# Puiseux splitting of a Jordan block: the Lidskii formula

When $n$ eigenvalues of a matrix merge and share a single eigenvector, a perturbation of strength $\varepsilon$ moves them apart in proportion to $\varepsilon^{1/n}$, provided that one particular matrix element of the perturbation is nonzero. We derive this law with its coefficient and find the exponents that replace it when the element vanishes. We then apply both results to three coalescing resonances of a hydrogen-like donor in crossed electric and magnetic fields.

## 1. Premises and conventions

We study the eigenvalues $\lambda$ of

$$H(\varepsilon)=H_0+\varepsilon V$$

under three premises, which set the range of validity of the general results.

1. $H_0$ and $V$ are complex $N\times N$ matrices that do not depend on the complex number $\varepsilon$. They need not be Hermitian. They have been divided by a fixed energy and are dimensionless.
2. The number $\lambda_0$ is an $n$-fold root of the characteristic polynomial of $H_0$, with $n\ge2$, and its eigenspace is one-dimensional. Such a degeneracy is called an exceptional point of order $n$.
3. We take $\varepsilon\to0$ with $H_0$ and $V$ fixed. The symbol $O(|\varepsilon|^s)$ denotes a quantity bounded by a constant times $|\varepsilon|^s$ for sufficiently small $|\varepsilon|$.

A ket $|r\rangle$ is a column and a bra $\langle l|$ is a row. The bracket $\langle l|r\rangle$ is the plain product of the row and the column, with no complex conjugation. A scalar added to a matrix stands for that scalar times the identity.

A mode of complex energy $E$ evolves as $e^{-iEt/\hbar}$. Its position is $\operatorname{Re}E$ and its width is $-2\operatorname{Im}E$, so its squared amplitude decays at a rate equal to the width divided by $\hbar$. A mode of positive width is called a resonance.

## 2. The Jordan chain and its normalisation

Put $A=H_0-\lambda_0$. By the Jordan normal form theorem, the vector space splits into two subspaces, each mapped into itself by $A$. One has dimension $n$ and belongs to $\lambda_0$. On the other, which we call the complement, $A$ is invertible. By premise 2 the first subspace carries a single Jordan block, so it has a basis $|r_1\rangle,\dots,|r_n\rangle$ with

$$A|r_1\rangle=0,\qquad A|r_{j+1}\rangle=|r_j\rangle\quad(j=1,\dots,n-1).\tag{1}$$

This basis is the Jordan chain. The matrix $A$ moves each member one step down the chain and annihilates the lowest.

Define the dual rows $\langle l_i|$ by $\langle l_i|r_j\rangle=\delta_{ij}$ and by requiring that they vanish on the complement. Applying $\langle l_j|A$ to each chain vector and to the complement gives

$$\langle l_j|A=\langle l_{j+1}|\quad(j<n),\qquad\langle l_n|A=0.$$

The right eigenvector is therefore $|r\rangle=|r_1\rangle$, and the left eigenvector is $\langle l|=\langle l_n|$. They lie at opposite ends of the chain and satisfy

$$\langle l|r\rangle=0,\qquad\langle l|r_n\rangle=1.\tag{2}$$

The first relation shows that the eigenvectors cannot be normalised against each other. The second takes over that role and is called the Jordan-chain normalisation.

The matrix element that will control the splitting is

$$v=\langle l|V|r\rangle.$$

Its value does not depend on which chain is chosen. To see this, form the projector $P=\sum_j|r_j\rangle\langle l_j|$, which is fixed by the two subspaces. Equation (1) gives $A^{n-1}P=|r\rangle\langle l|$. Hence $v=\operatorname{tr}(A^{n-1}PV)$, an expression in which no chain vector appears.

## 3. Reduction to one scalar equation

### A partial inverse

The matrix $A$ has no inverse, but we can undo its action on everything except the eigenvector. Define $S$ to be the inverse of $A$ on the complement, and let it move each chain vector one step up:

$$S|r_j\rangle=|r_{j+1}\rangle\quad(j<n),\qquad S|r_n\rangle=0.$$

A step down followed by a step up restores every chain vector except $|r_1\rangle$. The opposite order restores every chain vector except $|r_n\rangle$. Both products are the identity on the complement, so

$$SA=1-|r\rangle\langle l_1|,\qquad AS=1-|r_n\rangle\langle l|.\tag{3}$$

### Eliminating the eigenvector

Write the eigenvalue as $\lambda=\lambda_0+\mu$ and abbreviate $W=\mu-\varepsilon V$. The eigenvalue equation becomes

$$A|\psi\rangle=W|\psi\rangle.\tag{4}$$

Multiply it by $S$ and use the first identity in (3):

$$(1-SW)|\psi\rangle=|r\rangle\langle l_1|\psi\rangle.$$

Take $\mu$ and $\varepsilon$ small enough that $\|S\|\,(|\mu|+|\varepsilon|\,\|V\|)<1$ in an operator norm. Then $1-SW$ is invertible, and its inverse is the convergent geometric series $\sum_m(SW)^m$. If $\langle l_1|\psi\rangle$ were zero, $|\psi\rangle$ would be zero too. We may therefore scale any eigenvector so that $\langle l_1|\psi\rangle=1$, which gives

$$|\psi\rangle=(1-SW)^{-1}|r\rangle.\tag{5}$$

Now multiply (4) by $\langle l|$. The left side vanishes because $\langle l|A=0$. Inserting (5) on the right leaves

$$f(\mu,\varepsilon)\equiv\sum_{m=0}^{\infty}\langle l|W(SW)^m|r\rangle=0.\tag{6}$$

The converse also holds. The vector (5) is nonzero and obeys $|\psi\rangle=|r\rangle+SW|\psi\rangle$. Applying $A$ and using the second identity in (3) gives

$$A|\psi\rangle=W|\psi\rangle-f(\mu,\varepsilon)\,|r_n\rangle,$$

which is (4) when $f=0$. In the stated neighbourhood, $\lambda_0+\mu$ is thus an eigenvalue if and only if $f(\mu,\varepsilon)=0$. The series converges uniformly on closed subsets of that neighbourhood, so $f$ is analytic in both variables.

### The lowest terms

We sort the terms of (6) by their powers of $\mu$ and $\varepsilon$.

The terms free of $\varepsilon$ are $\mu^{m+1}\langle l|S^m|r\rangle$. The vector $S^m|r\rangle$ equals $|r_{m+1}\rangle$ for $m<n$ and vanishes for $m\ge n$. Its product with $\langle l|$ is 1 for $m=n-1$ and zero otherwise. These terms therefore sum to $\mu^n$.

The term $m=0$ contributes $-\varepsilon v$. The term $m=1$ contributes

$$-\varepsilon\mu\,\langle l|(VS+SV)|r\rangle+\varepsilon^2\langle l|VSV|r\rangle.$$

With $S|r\rangle=|r_2\rangle$ and $\langle l|S=\langle l_{n-1}|$, the two coefficients are

$$v_1=\langle l_n|V|r_2\rangle+\langle l_{n-1}|V|r_1\rangle,\qquad w=\langle l|VSV|r\rangle.\tag{7}$$

Every remaining term contains $\varepsilon$ and has total degree at least three. Altogether,

$$f=\mu^n-\varepsilon v-\varepsilon\mu\,v_1+\varepsilon^2w+O\big(|\varepsilon|\,(|\mu|+|\varepsilon|)^2\big).\tag{8}$$

## 4. The Lidskii formula

Suppose that $v\ne0$. The first two terms of (8) balance when $\mu^n$ is of the size of $\varepsilon$. To turn this balance into a proof, substitute

$$\varepsilon=\tau^n,\qquad\mu=\tau u.$$

Every term of $f$ then contains the factor $\tau^n$. After dividing by it we have a function that is still analytic at $\tau=0$:

$$G(u,\tau)=\frac{f(\tau u,\tau^n)}{\tau^n}=u^n-v-\tau v_1u+O(\tau^2).$$

The term $\varepsilon^2w$ has become $\tau^nw$ and is part of the remainder, because $n\ge2$.

At $\tau=0$ the equation $G=0$ has the $n$ distinct roots

$$u_k=v^{1/n}\omega^k,\qquad\omega=e^{2\pi i/n},\qquad k=1,\dots,n,$$

where $v^{1/n}$ is any one fixed $n$-th root. At each of them $\partial G/\partial u=nu_k^{n-1}$ is nonzero. The analytic implicit function theorem then gives a unique solution $u(\tau)$ near each $u_k$, in the form of a convergent power series in $\tau$.

Differentiating $G(u(\tau),\tau)=0$ at $\tau=0$ gives the first correction. Using $u_k^n=v$, we find

$$nu_k^{n-1}\,u'(0)=v_1u_k,\qquad u'(0)=\frac{v_1u_k^2}{nv}.$$

Multiplying $u(\tau)$ by $\tau$ returns the shift of the eigenvalue:

$$\mu_k=\xi_k+\frac{v_1}{nv}\,\xi_k^2+O(|\varepsilon|^{3/n}),\qquad\xi_k=(\varepsilon v)^{1/n}e^{2\pi ik/n}.\tag{9}$$

A convergent series in a fractional power of $\varepsilon$, such as this one, is called a Puiseux series. Its leading term is the **Lidskii formula**:

$$\boxed{\lambda_k=\lambda_0+\big(\varepsilon\langle l|V|r\rangle\big)^{1/n}e^{2\pi ik/n}+O(|\varepsilon|^{2/n})}\tag{10}$$

It holds for $k=1,\dots,n$ under premises 1 to 3, with the normalisation (2) and with $\langle l|V|r\rangle\ne0$. A different choice of the $n$-th root relabels the eigenvalues.

No eigenvalue has been missed. The roots of the characteristic polynomial depend continuously on its coefficients, so $n$ of them, counted with multiplicity, lie near $\lambda_0$ for small $\varepsilon$. We have found $n$ distinct ones for $\varepsilon\ne0$. They are therefore all of them, and each is simple.

Three consequences follow.

**Sensitivity.** To leading order the eigenvalues are equally spaced on a circle of radius $|\varepsilon v|^{1/n}$ about $\lambda_0$. Halving this radius requires reducing $|\varepsilon|$ by a factor $2^n$. The ratio of the radius to $|\varepsilon|$ grows without bound as $\varepsilon\to0$.

**Merging of the eigenvectors.** Expanding (5) gives

$$|\psi_k\rangle=|r_1\rangle+\xi_k|r_2\rangle+O(|\varepsilon|^{2/n}).$$

All $n$ eigenvectors tend to the same vector $|r\rangle$, and their leading differences point along the second member of the chain.

**Exchange around a loop.** Regard $\mu_k$ as a function of $\tau$. Since $(\omega\tau)^n=\tau^n$, the function $\mu_k(\omega\tau)$ solves the same equation, and it starts with the term $u_{k+1}\tau$. Uniqueness gives $\mu_k(\omega\tau)=\mu_{k+1}(\tau)$, with the index taken modulo $n$. One anticlockwise circuit of $\varepsilon$ around zero multiplies $\tau$ by $\omega$, so it permutes the eigenvalues cyclically.

## 5. When the matrix element vanishes: the Newton polygon

If $v=0$, the term that balanced $\mu^n$ is absent and another balance must be found. Write the power series of $f$ as

$$f=\sum_{j,m}f_{jm}\,\mu^j\varepsilon^m,$$

and mark in a plane every point $(j,m)$ for which $f_{jm}\ne0$. By (8), the row $m=0$ contains the single point $(n,0)$.

Try $\mu=u\,\varepsilon^\sigma$ with $\sigma>0$ and $u\ne0$. The term belonging to $(j,m)$ is then proportional to $\varepsilon^{m+j\sigma}$. For $f$ to vanish, the terms of lowest order must cancel, so at least two marked points must share the smallest value of $m+j\sigma$. These points lie on a line of slope $-\sigma$ with no marked point below it. Such a line contains an edge of the lower convex hull of the marked points. The descending part of this hull is the **Newton polygon**.

Divide $f$ by the lowest power of $\varepsilon$ and let $\varepsilon\to0$. What remains is the edge equation

$$\sum_{(j,m)\ \text{on the edge}}f_{jm}\,u^j=0.$$

An edge running from $j=j_1$ to $j=j_2$ gives $j_2-j_1$ nonzero roots, counted with multiplicity. The limit is uniform for bounded $u$, so by Hurwitz's theorem each root is the limit of zeros of the scaled function. Each root thus gives an eigenvalue shift with $\mu/\varepsilon^\sigma\to u$. The slope of an edge fixes the exponent, and the edge equation fixes the coefficients.

For $v\ne0$ the polygon is the single edge from $(0,1)$ to $(n,0)$. This gives $\sigma=1/n$ and reproduces (10).

Now take $v=0$, $v_1\ne0$ and $n\ge3$. For $w\ne0$ the polygon has the vertices $(0,2)$, $(1,1)$ and $(n,0)$, and hence two edges.

**The edge from $(1,1)$ to $(n,0)$** has $\sigma=1/(n-1)$. Substituting $\varepsilon=\tau^{n-1}$ and $\mu=\tau u$ in (8) gives

$$f/\tau^n=u^n-v_1u+O(\tau).$$

The $n-1$ nonzero roots at $\tau=0$ are simple, so the implicit function theorem yields

$$\mu_k=(\varepsilon v_1)^{1/(n-1)}e^{2\pi ik/(n-1)}+O(|\varepsilon|^{2/(n-1)}),\quad k=1,\dots,n-1.\tag{11}$$

**The edge from $(0,2)$ to $(1,1)$** has $\sigma=1$. Substituting $\mu=\varepsilon u$ gives $f/\varepsilon^2=w-v_1u+O(\varepsilon)$. The root is again simple, and the last eigenvalue has the shift

$$\mu_{\rm lin}=\frac{w}{v_1}\,\varepsilon+O(|\varepsilon|^2).\tag{12}$$

Neither substitution used $w\ne0$, so (11) and (12) also hold for $w=0$.

For $n=2$ and $v=0$, the points $(0,2)$, $(1,1)$ and $(2,0)$ lie on one line. For both eigenvalues $\mu/\varepsilon$ then tends to a root of $u^2-v_1u+w=0$, and the square-root splitting is absent.

## 6. Illustration: a hydrogen-like donor in crossed fields

### The model

Consider a donor in a model semiconductor: one spinless electron of charge $-e$ and isotropic effective mass $m^*$, bound by a Coulomb potential screened by the relative permittivity $\kappa$. This is the hydrogen problem with the Bohr radius $a_B$ replaced by

$$a_*=\kappa\,\frac{m_e}{m^*}\,a_B.$$

An electric field $F$ points along $x$ and a magnetic field $B$ along $z$. The model is defined by three further premises.

- The state space is the shell of principal quantum number 2, whose four states have the same energy position at zero field.
- The fields enter through the terms linear in them, $eFx+(eB/2m^*)L_z$, where $L_z$ is the orbital angular momentum along $z$.
- Each $2p$ state has a width $\Gamma$, represented by $-i\Gamma/2$ on the diagonal. The $2s$ state has zero width.

We assume the round values $m^*/m_e$ = 0.1, $\kappa$ = 12 and $\Gamma$ = 0.06 meV, which give $a_*$ = 6.35 nm. All numbers below are properties of this model.

The $2p_z$ state is odd under $z\to-z$, whereas the other three states and the field terms are even. It therefore decouples. With $\rho$ the distance from the donor in units of $a_*$, choose the remaining functions as

$$\phi_s=C(\rho-2)e^{-\rho/2},\qquad\phi_x=C\frac{x}{a_*}e^{-\rho/2},\qquad\phi_y=C\frac{y}{a_*}e^{-\rho/2},$$

where $C=(32\pi a_*^3)^{-1/2}$. The angular integral of $x^2/(a_*\rho)^2$ is $4\pi/3$, so the electric field couples $\phi_s$ to $\phi_x$ through

$$\int\phi_s\,x\,\phi_x\,d^3r=\frac{a_*}{24}\int_0^\infty\rho^4(\rho-2)e^{-\rho}\,d\rho=3a_*.$$

The other elements of $x$ vanish by reflection symmetry. The operator $L_z=-i\hbar(x\partial_y-y\partial_x)$ annihilates $\phi_s$, turns $\phi_x$ into $\hbar\,(i\phi_y)$, and turns $i\phi_y$ into $\hbar\phi_x$.

We use the basis $(\phi_s,\phi_x,i\phi_y)$ and measure energies from the zero-field position of the shell, in units of $g=\Gamma/6$ = 0.0100 meV. The Hamiltonian is then

$$H=\begin{pmatrix}0&\alpha&0\\ \alpha&-3i&\beta\\ 0&\beta&-3i\end{pmatrix},\qquad\alpha=\frac{3eFa_*}{g},\qquad\beta=\frac{e\hbar B}{2m^*g}.$$

### Locating the exceptional point

Expanding the determinant gives

$$\det(\lambda-H)=\lambda^3+6i\lambda^2-(9+\alpha^2+\beta^2)\lambda-3i\alpha^2.$$

The roots sum to $-6i$, so a triple root must be $\lambda_0=-2i$. With $\lambda=-2i+\mu$, the eigenvalue equation reads

$$\mu^3-D_\alpha(\mu+i)-D_\beta(\mu-2i)=0,\tag{13}$$

where $D_\alpha=\alpha^2-8/3$ and $D_\beta=\beta^2-1/3$. A triple root requires $D_\alpha+D_\beta=0$ and $D_\alpha-2D_\beta=0$, so both must vanish. For positive fields this means $\alpha_0=\sqrt{8/3}$ and $\beta_0=1/\sqrt3$. The fields are

$F_0=\alpha_0g/(3ea_*)$ = 857 V/m and $B_0=2m^*g\beta_0/(e\hbar)$ = 0.00997 T.

At these fields the three resonances coalesce at the zero-field position, with the common width $4g$ = 0.0400 meV.

### Building the chain

Let $H_0$ be the Hamiltonian at this point, so that $A=H_0+2i$. The Cayley–Hamilton theorem gives $A^3=0$. Start from $|r_3\rangle=(0,0,1)^{\mathsf T}$ and form $|r_2\rangle=A|r_3\rangle$ and $|r_1\rangle=A|r_2\rangle$. Placing $|r_1\rangle,|r_2\rangle,|r_3\rangle$ in the columns of a matrix $T$, we obtain

$$T=\begin{pmatrix}\frac{2\sqrt2}{3}&0&0\\ -\frac{2i}{\sqrt3}&\frac1{\sqrt3}&0\\ -\frac23&-i&1\end{pmatrix},\qquad T^{-1}=\begin{pmatrix}\frac{3}{2\sqrt2}&0&0\\ \frac{3i}{\sqrt2}&\sqrt3&0\\ -\sqrt2&i\sqrt3&1\end{pmatrix}.$$

Since $T$ is invertible, the three vectors form one Jordan chain, and premise 2 holds with $n=3$. The rows of $T^{-1}$ are the dual rows $\langle l_1|,\langle l_2|,\langle l_3|$, already normalised as in (2).

Now detune the fields to $F=F_0(1+p\varepsilon)$ and $B=B_0(1+q\varepsilon)$, with real weights $p$ and $q$ and with $\varepsilon>0$. The perturbation is

$$V=\begin{pmatrix}0&p\alpha_0&0\\ p\alpha_0&0&q\beta_0\\ 0&q\beta_0&0\end{pmatrix}.$$

Its elements $\tilde V_{ij}=\langle l_i|V|r_j\rangle$ in the chain basis are the entries of

$$\tilde V=T^{-1}VT=\begin{pmatrix}-2ip&p&0\\ \frac23(10p-q)&i(2p-q)&q\\ \frac{4i}{3}(4p-q)&\frac43(q-p)&iq\end{pmatrix}.$$

The element $v$ is the lower left corner. Equation (7), with $S=|r_2\rangle\langle l_1|+|r_3\rangle\langle l_2|$, supplies the other two coefficients:

$$v=\frac{4i}{3}(4p-q),\qquad v_1=\frac23(8p+q),\qquad w=\tilde V_{32}\tilde V_{11}+\tilde V_{33}\tilde V_{21}.$$

For an independent check we solve (13) directly. The substitution $\mu=is$ turns it into the real cubic

$$s^3+(D_\alpha+D_\beta)s+D_\alpha-2D_\beta=0.$$

For $D_\alpha+D_\beta>0$ the left side increases with real $s$, so there is one real root $s_0$, which we find numerically. Dividing out $s-s_0$ leaves a quadratic, and the three shifts are

$$\mu=is_0,\qquad\mu=\pm\sqrt{\tfrac34s_0^2+D_\alpha+D_\beta}-\tfrac{i}{2}s_0.\tag{14}$$

### Detuning the electric field

For $p=1$ and $q=0$ we have $v=16i/3$ and $v_1=16/3$. Equation (9) becomes

$$\xi_k=\Big(\frac{16\varepsilon}{3}\Big)^{1/3}e^{i\pi/6+2\pi ik/3},\qquad\mu_k=\xi_k-\frac i3\,\xi_k^2+O(\varepsilon).$$

The table gives the shifts in units of $g$ for $\varepsilon$ = 0.001. In all three columns $\operatorname{Re}\mu_2=0$.

| Quantity | Lidskii formula (10) | Two terms (9) | Cubic (14) |
|---|---|---|---|
| $\operatorname{Re}\mu_3=-\operatorname{Re}\mu_1$ | 0.15131 | 0.16012 | 0.16016 |
| $\operatorname{Im}\mu_3=\operatorname{Im}\mu_1$ | 0.08736 | 0.08227 | 0.08229 |
| $\operatorname{Im}\mu_2$ | -0.17472 | -0.16454 | -0.16458 |

For $\mu_3$, the Lidskii value lies at a distance 0.0102 from the root of the cubic. The second term of (9) reduces this distance to 4.2 × 10⁻⁵.

The detuning changes the electric coupling by $\varepsilon\alpha_0g$ = 1.63 × 10⁻⁵ meV. The radius of the splitting is $g|\xi_k|$ = 0.00175 meV, which is 107 times as large. According to (14), resonances 1 and 3 separate in position by 0.00320 meV and narrow to a width of 0.0384 meV. Resonance 2 keeps its position and broadens to 0.0433 meV.

### Detuning both fields so that the matrix element vanishes

The element $v$ vanishes when $q=4p$, that is, when the relative change of $B$ is four times that of $F$. For $p=1$ and $q=4$ we find

$$v_1=8,\qquad w=4(-2i)+(4i)\,4=8i.$$

Equations (11) and (12) then give a square-root pair and one linear branch:

$$\mu_\pm=\pm\sqrt{8\varepsilon}+O(\varepsilon),\qquad\mu_{\rm lin}=i\varepsilon+O(\varepsilon^2).$$

At the same $\varepsilon$ as before, the shifts in units of $g$ are as follows.

| Quantity | Newton polygon (11), (12) | Cubic (14) |
|---|---|---|
| $\operatorname{Re}\mu_+=-\operatorname{Re}\mu_-$ | 0.089443 | 0.089492 |
| $\operatorname{Im}\mu_\pm$ | 0 | -0.000499 |
| $\operatorname{Im}\mu_{\rm lin}$ | 0.001000 | 0.000999 |

The two exponents translate into different field tolerances. Suppose that all three shifts must satisfy $|\mu|\le\delta$ with $\delta$ = 0.01. At leading order, a detuning of the electric field at fixed $B$ must obey $\varepsilon\le3\delta^3/16$ = 1.88 × 10⁻⁷. A joint detuning with $q=4p$ must obey $\varepsilon\le\delta^2/8$ = 1.25 × 10⁻⁵. Cancelling $\langle l|V|r\rangle$ therefore widens the permitted detuning of the electric field in this model by a factor of 66.7.

How far can the fields be detuned before a shift exceeds $\delta$ = 0.01? The plot follows the roots (14) of the cubic for $p=1$ on logarithmic axes: at small $\varepsilon$ the largest shift for the electric detuning ($q=0$) rises with slope $1/3$, while the pair and the linear branch for the joint detuning ($q=4$) rise with slopes $1/2$ and $1$. The two upper curves reach $\delta$ close to the leading-order limits $\varepsilon$ = 1.88 × 10⁻⁷ and 1.25 × 10⁻⁵, where the linear branch is still far below it.

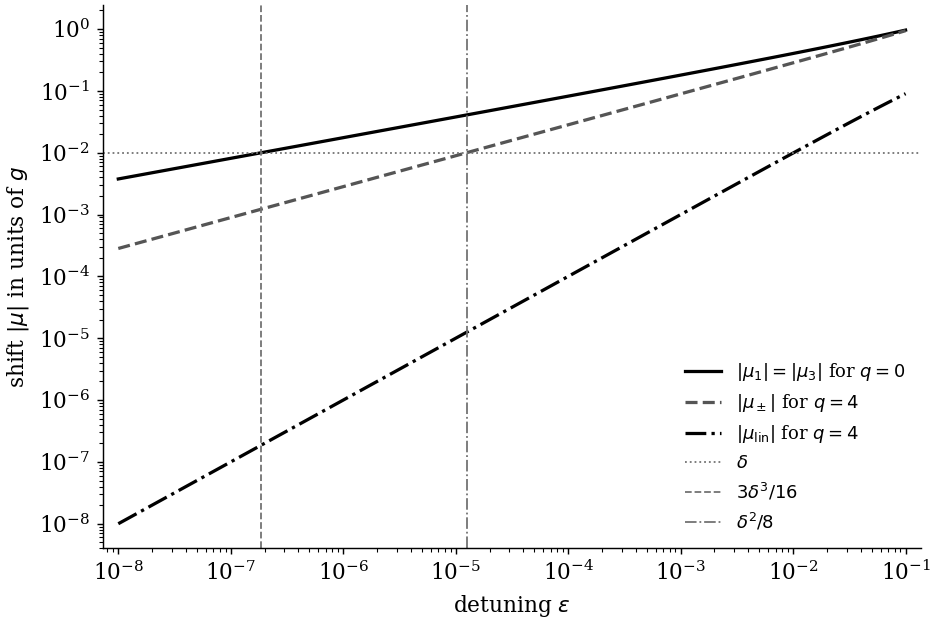

